# Maximum tap spacing for nanoscale backside power vias

**Student:** I have a buried tungsten rail fed from the wafer's back side through vias of 50 Ω each. The rail may lose 10 mV at its worst point. How far apart may the vias stand? I expect to need a large resistor network.

**Lecturer:** Two nodes are enough. First the premises. The rail has resistance $r$ per length and delivers a steady, uniform current $i$ per length. Identical vias of resistance $R$ stand at equal spacing $s$ along a periodic rail. Their far ends share one ideal supply potential. I call $u$ the drop below that potential, counted positive, and the limit $V$ covers this rail and its vias, with no share for the return path.

**Student:** And the numbers for $r$ and $i$?

**Lecturer:** Assumed model values: $r$ is 40 Ω/µm and $i$ is 5 µA/µm. The spacing we get therefore belongs to this model rail.

**Student:** Fine. Where are the two nodes?

**Lecturer:** Node 0 sits at a via, node 1 midway between two vias. Each node collects the load within $s/4$ on either side of it, so each draws $is/2$. Node 1 is linked to a via node on its left and another on its right, each through $rs/2$. All via nodes have the same potential by periodicity, so we fold them into one. The two links are then in parallel and make a single resistance $rs/4$.

Current balance at the nodes reads

$$
\begin{pmatrix} \frac1R+\frac{4}{rs} & -\frac{4}{rs}\\ -\frac{4}{rs} & \frac{4}{rs}\end{pmatrix}
\begin{pmatrix}u_0\\u_1\end{pmatrix}
=\frac{is}{2}\begin{pmatrix}1\\1\end{pmatrix}.
$$

Add the two rows: $u_0/R=is$. The second row gives $u_1-u_0=(is/2)(rs/4)$. Hence

$$
u_0=isR,\qquad u_1=isR+\frac{irs^2}{8}.
$$

**Student:** I object. You placed half of the load directly on the via, where it costs no rail drop at all. That must be too optimistic.

**Lecturer:** The other half sits at the midpoint, where it costs the most. Let us see whether the two errors cancel. In the continuous rail no current crosses the midpoint, by symmetry. A load element $i\,dx$ at distance $x$ from the nearer via draws its current through a rail resistance $rx$, so it adds $rx\,i\,dx$ to the drop at the midpoint. Half a cell adds

$$
\int_0^{s/2} r\,x\,i\,dx=\frac{irs^2}{8}.
$$

In the two-node model, half a cell has a load $is/4$ at distance $s/2$. It adds $(rs/2)(is/4)=irs^2/8$. The drops are equal.

**Student:** Equal at the midpoint. Perhaps the continuous rail has a worse point elsewhere.

**Lecturer:** Then we need the whole profile. At distance $x$ from the left via, the rail carries the current $i(s/2-x)$ to the right. So $du/dx=ir(s/2-x)$ and, with $u(0)=isR$,

$$
u(x)=isR+\frac{ir}{2}\,x(s-x),\qquad 0\le x\le s.
$$

The slope is positive before the midpoint and negative after it. The midpoint is the worst point, and the general statement is

$$
u_{\max}=isR+\frac{irs^2}{8}.
$$

The two-node model reproduces it for every positive $i$, $r$, $R$ and $s$.

**Student:** Then three nodes should do even better.

**Lecturer:** Try it. Put the nodes at $0$, $s/3$ and $2s/3$, each with load $is/3$, and make every link $rs/3$. The two nodes away from the via have equal drops by symmetry, so no current flows between them. Each is fed through one link, and

$$
u_1-u_0=\frac{rs}{3}\,\frac{is}{3}=\frac{irs^2}{9}.
$$

**Student:** That is less than $irs^2/8$. More nodes, worse answer?

**Lecturer:** The node values are right, but no node stands at the midpoint. Put $x=s/3$ into the profile: you get $irs^2/9$ above the via. In general, take $n$ equal links of length $d=s/n$, with load $id$ at each node. The balance at a node without a via is

$$
\frac{2u_k-u_{k-1}-u_{k+1}}{rd}=id,
$$

and the parabola satisfies it for any $d$. At the via node, the load and the currents into both links add up to $is$, which fixes $u_0=isR$. So the nodes lie on the continuous profile for every $n\ge2$, and an even $n$ includes the midpoint. The smallest even choice is two.

**Student:** Now the spacing. I set the worst drop equal to $V$ and get a quadratic:

$$
s^2+\frac{8R}{r}s-\frac{8V}{ir}=0.
$$

Which root do I keep?

**Lecturer:** The product of the roots is negative, so one root is positive. The worst drop grows with $s$ from zero, so every spacing up to that root meets the limit and every larger one breaks it:

$$
s_{\max}=\frac{4R}{r}\left[\sqrt{1+\frac{rV}{2iR^2}}-1\right].
$$

For our values, $s_{\max}$ is 15.6 µm.

**Student:** Show me that the two-node circuit really gives 10 mV there.

**Lecturer:** Here is the account at that spacing.

| Quantity | Expression | Value |
|---|---|---|
| Current through one via | $is$ | 7.81 × 10⁻⁵ A |
| Load at the middle node | $is/2$ | 3.90 × 10⁻⁵ A |
| Folded rail link | $rs/4$ | 156 Ω |
| Drop in the via | $isR$ | 3.90 mV |
| Drop in the rail | $irs^2/8$ | 6.10 mV |
| Sum | $u_1$ | 10 mV |

**Student:** And if I had trusted the three-node model's largest node value?

**Lecturer:** You would have solved $irs^2/9+isR=V$, whose positive root is

$$
s_3=\frac{9R}{2r}\left[\sqrt{1+\frac{4rV}{9iR^2}}-1\right].
$$

That is 16.3 µm. The drop at the true midpoint would then be 10.7 mV, above the limit.

**Student:** I could simplify further. Ignore the rail and write $s=V/(iR)$.

**Lecturer:** That gives 40 µm. Ignore the vias instead and you get $s=\sqrt{8V/(ir)}$, or 20 µm. Both terms of the drop are positive, so $s_{\max}$ lies below both values. The formula tends to the first as $r\to0$ and to the second as $R\to0$, with the other quantities fixed.

**Student:** Then at least I can buy spacing with better vias. Half the resistance, twice the spacing.

**Lecturer:** Test it at $2s_{\max}$ with $R/2$. The via term stays at its old value, because the current doubles while the resistance halves. The rail term becomes four times as large. The sum exceeds $V$, so the spacing less than doubles. For our model it rises to 17.7 µm.

When does halving the via resistance come close to doubling the spacing? The plot shows $s_{\max}$ against $R$, with $r$ = 40 Ω/µm, $i$ = 5 µA/µm and $V$ = 10 mV held fixed, together with the two simplified estimates. Only at large $R$ does the full curve approach $V/(iR)$, where half the resistance gives nearly twice the spacing; towards small $R$ it flattens below the limit set by the rail, and better vias gain little.

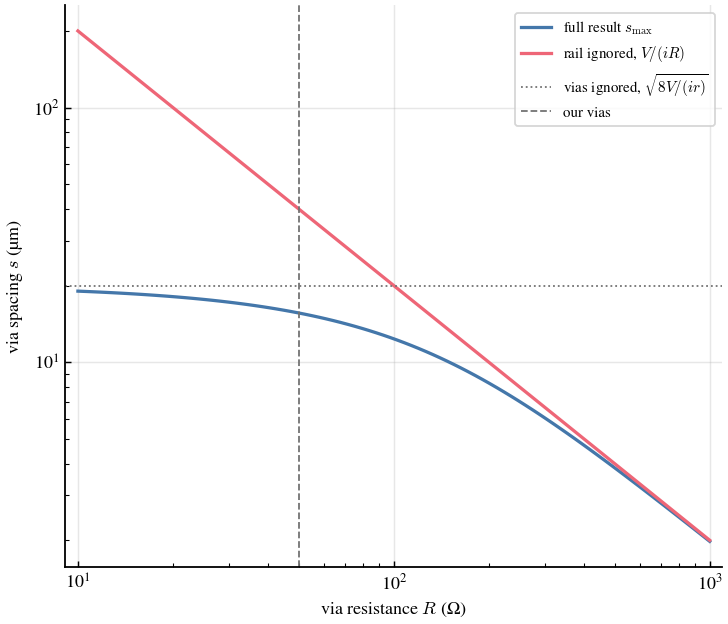

**Student:** What if I keep the vias and halve $r$?

**Lecturer:** Then it rises to 20 µm. With these values, halving the rail resistance gains more than halving the via resistance. You can trace both answers to the same two-node circuit: one change acts on the resistor to the supply, the other on the folded link $rs/4$.